\section*{Does a lower nitrogen pressure narrow the Si$_2$N$_2$O stability strip?}

\subsection*{Question}

My model stack has a layer of Si$_2$N$_2$O buried between Si$_3$N$_4$ and SiO$_2$ at 1150 $^\circ$C. The chemical potential of nitrogen is the same throughout the stack and equals that of N$_2$ gas at 0.1 bar. I plot $\ln p_{\mathrm{O_2}}$ upwards against $\ln p_{\mathrm{N_2}}$ to the right, and Si$_2$N$_2$O occupies a strip between the nitride field and the oxide field. How wide is the strip, measured vertically, and does the width differ from its value at 1 bar of N$_2$?

I use two assumed standard Gibbs energies at this temperature. For
\begin{equation}
\mathrm{Si_3N_4 + SiO_2 \rightarrow 2\,Si_2N_2O}
\end{equation}
I assume $\Delta G_r=-20$ kJ/mol, and for
\begin{equation}
\mathrm{2\,Si_3N_4 + \tfrac{3}{2}\,O_2 \rightarrow 3\,Si_2N_2O + N_2}
\end{equation}
I assume $\Delta G_1=-870$ kJ/mol. Both are per mole of reaction as written.

\subsection*{Answer}

\textbf{Conventions and premises.} Pressures are divided by the standard pressure of 1 bar, and I write
\begin{equation}
x=\ln p_{\mathrm{N_2}},\qquad y=\ln p_{\mathrm{O_2}} .
\end{equation}
The gases are ideal. Inside the solid stack, $p_{\mathrm{N_2}}$ and $p_{\mathrm{O_2}}$ stand for the pressures of the gases that would have the local chemical potentials. The three solids are pure phases of fixed composition, and their Gibbs energies are taken as independent of the gas pressure. Elemental silicon is left out of the comparison. The lower boundary $y_l(x)$ separates nitride from oxynitride, the upper boundary $y_u(x)$ separates oxynitride from oxide, and the width is
\begin{equation}
W=y_u-y_l\quad\mbox{at fixed }x .
\end{equation}

\subsubsection*{A wrong attempt, with a wrong answer}

The argument in this section is wrong, and so is the width it ends with.

``At 1 bar of N$_2$ the width is $W(0)=-4\Delta G_r/(3RT)$. The oxynitride turns into oxide by
\begin{equation}
\mathrm{Si_2N_2O + \tfrac{3}{2}\,O_2 \rightarrow 2\,SiO_2 + N_2} .
\end{equation}
Nitrogen is a product, so a lower nitrogen pressure helps the oxide to form. Equilibrium keeps $p_{\mathrm{N_2}}/p_{\mathrm{O_2}}^{3/2}$ constant, and the upper boundary therefore moves to
\begin{equation}
y_u(x)=y_u(0)+\tfrac{2}{3}x .
\end{equation}
The lower boundary is the oxygen pressure at which the nitride starts to take up oxygen, so it stays in place:
\begin{equation}
y_l(x)=y_l(0)\qquad\mbox{(wrong)} .
\end{equation}
The change of nitrogen pressure thus alters the width:
\begin{equation}
W_{\mathrm{wrong}}(x)=-\frac{4\,\Delta G_r}{3RT}+\frac{2}{3}\,x .
\end{equation}
At 0.1 bar the strip has narrowed from 2.254 to 0.719 in $\ln p_{\mathrm{O_2}}$.''

\subsubsection*{The symptom}

Follow the wrong formula to lower nitrogen pressure. It gives zero width at
\begin{equation}
x^*=\frac{2\,\Delta G_r}{RT},
\end{equation}
which is $p_{\mathrm{N_2}}=0.0340$ bar with the assumed $\Delta G_r$. The two boundaries would meet there, and all three solids would be in equilibrium with one and the same gas.

Test that claim with the chemical potentials $\mu$ of the atoms. Three solids in mutual equilibrium share the same $\mu_{\mathrm{Si}}$, $\mu_{\mathrm{N}}$ and $\mu_{\mathrm{O}}$, so their molar Gibbs energies are
\begin{eqnarray}
G(\mathrm{Si_3N_4})&=&3\mu_{\mathrm{Si}}+4\mu_{\mathrm{N}},\\
G(\mathrm{Si_2N_2O})&=&2\mu_{\mathrm{Si}}+2\mu_{\mathrm{N}}+\mu_{\mathrm{O}},\\
G(\mathrm{SiO_2})&=&\mu_{\mathrm{Si}}+2\mu_{\mathrm{O}} .
\end{eqnarray}
Twice the second line minus the first and the third is zero, whatever the three potentials are. Coexistence therefore demands $\Delta G_r=0$. The assumed value is −20 kJ/mol, and no gas appears in the reaction that could change it. The meeting point cannot exist, so the formula that predicts it is false.

\subsubsection*{The faulty line}

The upper boundary was moved correctly. The fault is the line $y_l(x)=y_l(0)$, from which the conclusion about the width follows. The nitride also releases N$_2$ when it turns into oxynitride, as the second reaction in the question shows. Its Gibbs energy of reaction at given pressures is
\begin{equation}
\Delta_1(x,y)=\Delta G_1+RT\left(x-\tfrac{3}{2}y\right).
\end{equation}
The old boundary at 1 bar satisfies $\Delta_1(0,y_l(0))=0$, so $y_l(0)=2\Delta G_1/(3RT)$. If $y$ is kept at this value while the nitrogen pressure changes, then
\begin{equation}
\Delta_1(x,y_l(0))=RT\,x .
\end{equation}
At 0.1 bar this is $-27.2$ kJ/mol instead of zero. The negative sign means that nitride still turns into oxynitride at the supposed boundary. The true boundary lies at a lower oxygen pressure.

\subsubsection*{The mended derivation}

Treat both boundaries alike. Let $\Delta G_2$ be the standard Gibbs energy of the reaction from oxynitride to oxide. Its Gibbs energy of reaction at given pressures is
\begin{equation}
\Delta_2(x,y)=\Delta G_2+RT\left(x-\tfrac{3}{2}y\right).
\end{equation}
Setting $\Delta_1=0$ and $\Delta_2=0$ gives the two lines
\begin{equation}
y_l=\frac{2}{3}\left(x+\frac{\Delta G_1}{RT}\right),\qquad
y_u=\frac{2}{3}\left(x+\frac{\Delta G_2}{RT}\right).
\end{equation}
Both have slope $2/3$. Decimal logarithms on both axes leave the slope unchanged, because they divide $x$ and $y$ by the same factor.

The equal slopes follow from the compositions. Count Si as $+4$, N as $-3$ and O as $-2$. Each of the three formulas then sums to zero. A conversion that conserves silicon must also conserve the total of the negative charges, so every two N atoms released are replaced by three O atoms. That is one N$_2$ for $\tfrac{3}{2}$ O$_2$ at either boundary.

Now subtract at fixed $x$. The nitrogen term cancels:
\begin{equation}
W=y_u-y_l=\frac{2}{3}\,\frac{\Delta G_2-\Delta G_1}{RT} .
\end{equation}
The remaining difference contains solids alone. Subtracting the nitride reaction from the oxide reaction removes $\tfrac{3}{2}$ O$_2$ and N$_2$ and leaves
\begin{equation}
\mathrm{4\,Si_2N_2O \rightarrow 2\,Si_3N_4 + 2\,SiO_2} .
\end{equation}
This is the reaction of $\Delta G_r$ reversed and doubled, so
\begin{equation}
\Delta G_2-\Delta G_1=-2\,\Delta G_r
\end{equation}
and
\begin{equation}
W=-\frac{4\,\Delta G_r}{3RT} .
\end{equation}

The sign fits the phase fields. Both $\Delta_1$ and $\Delta_2$ fall as $y$ rises. Between the lines $\Delta_1<0$, so nitride turns into oxynitride, and $\Delta_2>0$, so oxynitride does not turn into oxide. This interval exists if $y_u>y_l$, which requires $\Delta G_r<0$.

\subsubsection*{Numbers for your stack}

The assumed energies give $\Delta G_2=-830$ kJ/mol, and $RT=11.8$ kJ/mol. The boundaries of the model are then:

\begin{center}
\begin{tabular}{lccc}
\hline
$p_{\mathrm{N_2}}$ (bar) & $y_l$ & $y_u$ & $W$ \\
\hline
1 & $-49.017$ & $-46.763$ & $2.254$ \\
0.1 & $-50.552$ & $-48.298$ & $2.254$ \\
\hline
\end{tabular}
\end{center}

Both boundaries move by $\tfrac{2}{3}\ln 0.1=-1.535$, and the width stays the same. The position of the strip depends on $\Delta G_1$, whereas its width depends on $\Delta G_r$ and $T$.

The true boundaries run parallel, with the same vertical distance at every nitrogen pressure, whereas the fixed lower boundary of the wrong attempt meets the upper one at 0.0340 bar of N$_2$. The figure shows $y_l$ and $y_u$ against $x$ at 1150 $^\circ$C, with $\Delta G_r=-20$ kJ/mol and $\Delta G_1=-870$ kJ/mol held fixed. The vertical line marks your stack at 0.1 bar.

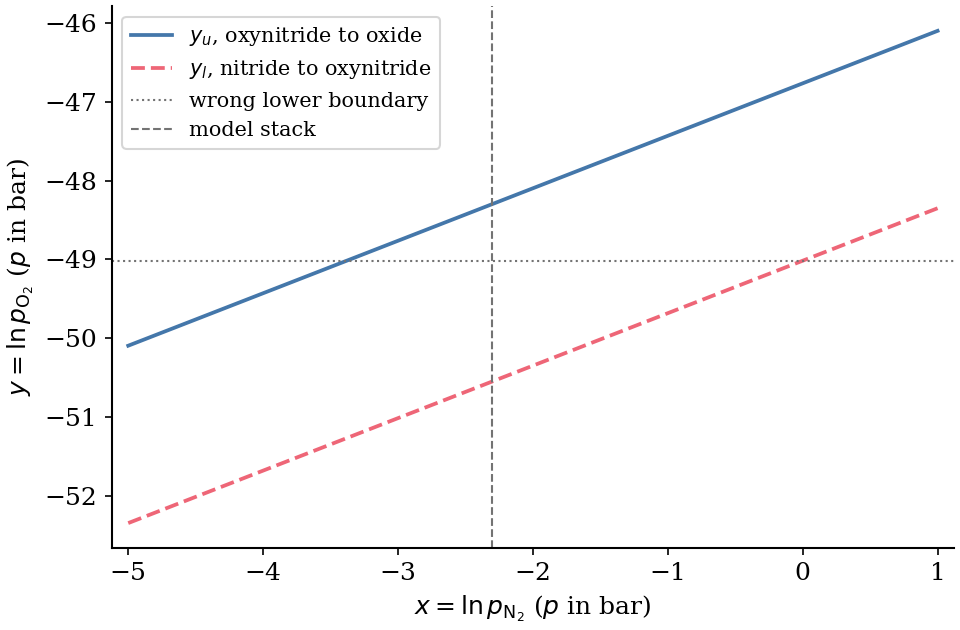

For the buried layer the width has a direct meaning. Let both of its interfaces be in local equilibrium. The face towards the nitride then sits at $y_l$ and the face towards the oxide at $y_u$. The equivalent oxygen pressures at the two faces differ by the factor
\begin{equation}
\frac{p_{\mathrm{O_2},u}}{p_{\mathrm{O_2},l}}=e^{W}=9.52 .
\end{equation}
The chemical potential of O$_2$ differs by $RT\,W=-\tfrac{4}{3}\Delta G_r=26.7$ kJ/mol across the layer. Neither number changes when the uniform nitrogen potential is changed at fixed temperature.

\subsubsection*{Two other widths}

The word ``width'' needs its convention, since two other measures are easily confused with $W$.

The first is the difference of the oxygen pressures themselves. Exponentiating the two lines gives
\begin{equation}
p_{\mathrm{O_2},u}-p_{\mathrm{O_2},l}
=p_{\mathrm{N_2}}^{2/3}\left(e^{2\Delta G_2/(3RT)}-e^{2\Delta G_1/(3RT)}\right).
\end{equation}
This difference does depend on nitrogen. From 1 bar to 0.1 bar it shrinks to 0.215 of its former value. Both pressures shrink by that same factor, so their ratio, and with it the logarithmic width, is unchanged.

The second is the horizontal width at fixed oxygen pressure. Solving the two lines for $x$ and subtracting gives
\begin{equation}
x_l-x_u=\frac{\Delta G_2-\Delta G_1}{RT}=-\frac{2\,\Delta G_r}{RT}=\frac{3}{2}\,W ,
\end{equation}
where $x_l$ lies on the nitride boundary and $x_u$ on the oxide boundary.

This explains the pressure of 0.0340 bar found in the wrong attempt. Start on the nitride boundary at 1 bar of N$_2$ and lower the nitrogen pressure while the oxygen pressure is held. The path crosses the strip horizontally and reaches the oxide boundary at $x=2\Delta G_r/(RT)$, which is $x^*$. The attempt had measured the distance from a fixed oxygen pressure up to the oxide boundary. That distance shrinks along the path, but it is the width of the strip at the starting point alone.

\subsubsection*{Size of the error}

The difference between the wrong and the mended width is
\begin{equation}
W_{\mathrm{wrong}}-W=\frac{2}{3}\,x=\frac{2}{3}\ln p_{\mathrm{N_2}} .
\end{equation}
It contains neither $\Delta G_r$ nor $T$. It is negative below 1 bar of N$_2$, zero at 1 bar and positive above.

At 1150 $^\circ$C and 0.1 bar the comparison reads:

\begin{center}
\begin{tabular}{lcc}
\hline
 & wrong & mended \\
\hline
width in $\ln p_{\mathrm{O_2}}$ & 0.719 & 2.254 \\
ratio of oxygen pressures across the layer & 2.05 & 9.52 \\
difference of O$_2$ potential (kJ/mol) & 8.50 & 26.7 \\
\hline
\end{tabular}
\end{center}

The width comes out too small by 1.535, which is 68 per cent of the mended value for the assumed $\Delta G_r$. The ratio of oxygen pressures comes out too small by a factor of 4.64. The answer to your question is $W=2.254$ in $\ln p_{\mathrm{O_2}}$ for the model stack, at 0.1 bar of N$_2$ as at 1 bar.